\section*{How the current of a Schottky contact responds to its parameters}

An aluminium contact on n-type silicon with donor density $N_D=10^{15}\,\mathrm{cm^{-3}}$ has a barrier $\phi_B=0.7$~V and carries a forward bias $V=0.2$~V at $T=300$~K. How does its current respond to a change of mobility, emission velocity, doping, barrier or bias?

\subsection*{The boundary-value problem}

The metal fills $x<0$ and the depletion layer $0<x<W$. We take steady one-dimensional electron transport, Boltzmann statistics, fully ionised donors and a constant mobility $\mu$. The diffusivity is $D=\mu V_T$, with $V_T=k_BT/q$ and $q$ the elementary charge. The model has no bulk generation or recombination, hole current, tunnelling or barrier lowering, and the whole bias drops across the depletion layer.

Let $qU(x)$ be the conduction band edge measured from the Fermi level of the metal, so that $U(0)=\phi_B$. Forward bias makes the metal positive, and $J$ is the conventional current density along $+x$. For electron density $n$, continuity makes
\begin{equation}
J=qD\left(\frac{dn}{dx}+\frac{n}{V_T}\frac{dU}{dx}\right)
\label{eq:dd}
\end{equation}
independent of $x$. Excess electrons at the contact enter the metal with the emission velocity $v_R$:
\begin{equation}
J=qv_R\,[n(0)-n_0],\qquad n_0=N_c\,e^{-\phi_B/V_T},
\label{eq:robin}
\end{equation}
where $N_c$ is the effective density of states. Together with \eqref{eq:dd}, this law ties $n$ to $dn/dx$ at $x=0$: it is a Robin condition. At the other end we impose $n(W)=N_D$, so that $U(W)=V+\phi_n$ with $\phi_n=V_T\ln(N_c/N_D)$.

Multiplying \eqref{eq:dd} by $e^{(U-\phi_B)/V_T}$ turns its right side into a total derivative. Integration across the layer gives
\begin{equation}
\frac{J}{qv_D}=n_0e^{V/V_T}-n(0),\qquad
\frac{1}{v_D}=\frac{1}{D}\int_0^W e^{(U-\phi_B)/V_T}\,dx ,
\label{eq:vd}
\end{equation}
which defines the diffusion velocity $v_D$. Adding $J/(qv_R)=n(0)-n_0$ eliminates $n(0)$ and yields the emission-diffusion current
\begin{equation}
J=qN_c\,\frac{v_Rv_D}{v_R+v_D}\,e^{-\phi_B/V_T}\left(e^{V/V_T}-1\right).
\label{eq:J}
\end{equation}

In the depletion approximation with permittivity $\varepsilon$, the band edge is $U=V+\phi_n+\psi(1-x/W)^2$. The band bending $\psi=\phi_B-\phi_n-V$ must be positive. The width is $W=\sqrt{2\varepsilon\psi/(qN_D)}$, and the field at the contact has magnitude $F=2\psi/W$. Substituting $s=y(1-x/W)$ with $y=\sqrt{\psi/V_T}$ in \eqref{eq:vd} gives
\begin{equation}
v_D=\frac{\mu F}{2y\,\mathcal{D}(y)},\qquad
\mathcal{D}(y)=e^{-y^2}\int_0^y e^{s^2}\,ds ,
\label{eq:dawson}
\end{equation}
where $\mathcal{D}$ is Dawson's integral.

\subsection*{The reference state}

We use $\varepsilon=11.7\,\varepsilon_0$ (compiled value, Ioffe Institute) and assume $N_c=3 \times 10^{19}\,\mathrm{cm^{-3}}$, $\mu=1000\,\mathrm{cm^2/(V\,s)}$ and $v_R=2 \times 10^{6}\,\mathrm{cm/s}$. The results below therefore belong to this model. They start from $\psi=0.233$~V, $W=549$~nm, $v_D=7.95 \times 10^{6}\,\mathrm{cm/s}$ and $J=0.0306\,\mathrm{A/cm^2}$.

\subsection*{Prediction by reasoning}

Equation \eqref{eq:J} divides a driving density $\Delta=n_0(e^{V/V_T}-1)$ by the sum of two transport resistances, $1/v_R+1/v_D$. The share of diffusion in that sum is
\begin{equation}
\theta=\frac{v_R}{v_R+v_D}=0.201,
\end{equation}
so emission is the larger resistance. If a change multiplies $\Delta$, $v_R$ and $v_D$ by $r_\Delta$, $r_R$ and $r_D$, the new current $J'$ obeys
\begin{equation}
\frac{J'}{J}=\frac{r_\Delta}{(1-\theta)/r_R+\theta/r_D}.
\label{eq:rule}
\end{equation}
To estimate $r_D$, replace $U$ by its tangent $\phi_B-Fx$ and extend the integral in \eqref{eq:vd} to infinity. This gives $v_D\approx\mu F\propto\mu\sqrt{N_D\psi}$. Each change below keeps the other inputs fixed.

\paragraph{Mobility halved.} The diffusion resistance doubles, while $\Delta$ and $v_R$ stay the same. The current falls to $1/(1+\theta)$ of its value, a loss of 17\%.

\paragraph{Emission velocity raised.} Doubling $v_R$ halves the larger resistance, and the current rises by the factor $2/(1+\theta)$. As $v_R\to\infty$, \eqref{eq:robin} becomes the Dirichlet condition $n(0)=n_0$ and the factor becomes $1/\theta$.

Raising $v_R$ turns the Robin condition into the Dirichlet condition gradually, as the plot of \eqref{eq:J} against $v_R$ shows for $V=0.2$~V and the other inputs of the reference state. The current follows the emission limit $qv_R\Delta$ at small $v_R$ and levels off at $qv_D\Delta=0.152\,\mathrm{A/cm^2}$; the two limits cross at $v_R=v_D=7.95 \times 10^{6}\,\mathrm{cm/s}$, where the current is half of either. The reference state, with $v_R=2 \times 10^{6}\,\mathrm{cm/s}$, lies on the emission side of this crossing.

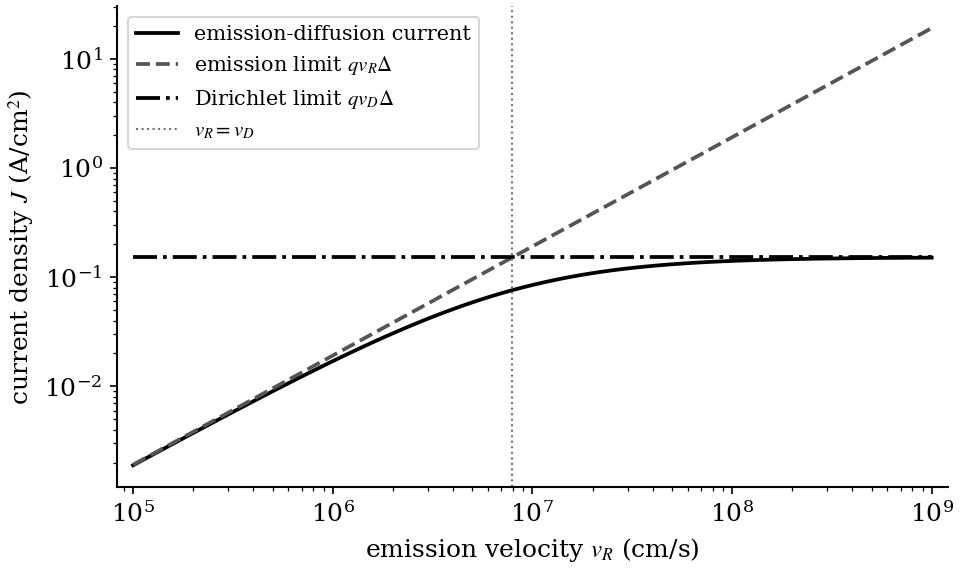

\paragraph{Doping raised tenfold.} The doping does not enter $\Delta$. It steepens the barrier and adds $V_T\ln 10$ to $\psi$, so $r_D\approx\sqrt{10\,[1+(V_T/\psi)\ln 10]}=3.54$. The current rises, but by \eqref{eq:rule} no increase of $v_D$ alone can multiply it by more than $1/(1-\theta)=1.25$.

\paragraph{Barrier raised by $\delta=0.05$~V.} The driving density falls by the factor $r_\Delta=e^{-\delta/V_T}=0.145$. The stronger field gives $r_D\approx\sqrt{1+\delta/\psi}=1.10$, which acts on the smaller resistance. The current falls, by slightly less than $\Delta$ does.

\paragraph{Bias raised by $\delta$.} Now $r_\Delta=(e^{(V+\delta)/V_T}-1)/(e^{V/V_T}-1)=6.92$. The barrier flattens, so $r_D\approx\sqrt{1-\delta/\psi}=0.886$. The current rises, by slightly less than $\Delta$ does.

\subsection*{Calculation}

For each change we recompute $\psi$, $W$ and $F$, and evaluate \eqref{eq:dawson} and \eqref{eq:J}. The predicted ratio is \eqref{eq:rule} with the factors found above.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $v_D$ (cm/s) & $J'$ (A/cm$^2$) & $J'/J$ predicted & $J'/J$ calculated\\
\hline
$\mu\to\mu/2$ & $3.97 \times 10^{6}$ & $0.0255$ & $0.8326$ & $0.8326$\\
$v_R\to2v_R$ & $7.95 \times 10^{6}$ & $0.0509$ & $1.665$ & $1.665$\\
$v_R\to\infty$ & $7.95 \times 10^{6}$ & $0.152$ & $4.974$ & $4.974$\\
$N_D\to10N_D$ & $2.86 \times 10^{7}$ & $0.0358$ & $1.169$ & $1.170$\\
$\phi_B\to\phi_B+\delta$ & $8.88 \times 10^{6}$ & $0.00452$ & $0.1473$ & $0.1477$\\
$V\to V+\delta$ & $6.87 \times 10^{6}$ & $0.205$ & $6.747$ & $6.709$\\
\hline
\end{tabular}
\end{center}

The first three predictions coincide with the calculation because $y$ does not change. In the last three the factor $2y\,\mathcal{D}(y)$ changes, and the predictions hold to within 1\%.

These ratios can be expressed as barrier shifts acting through $n_0$. Halving the mobility costs as much current as raising the barrier by $V_T\ln(1+\theta)=4.7$~mV at fixed $v_D$. Replacing the Robin condition by the Dirichlet condition multiplies the current by $4.97$, as much as lowering the barrier by $V_T\ln(1/\theta)=41$~mV at fixed $v_D$.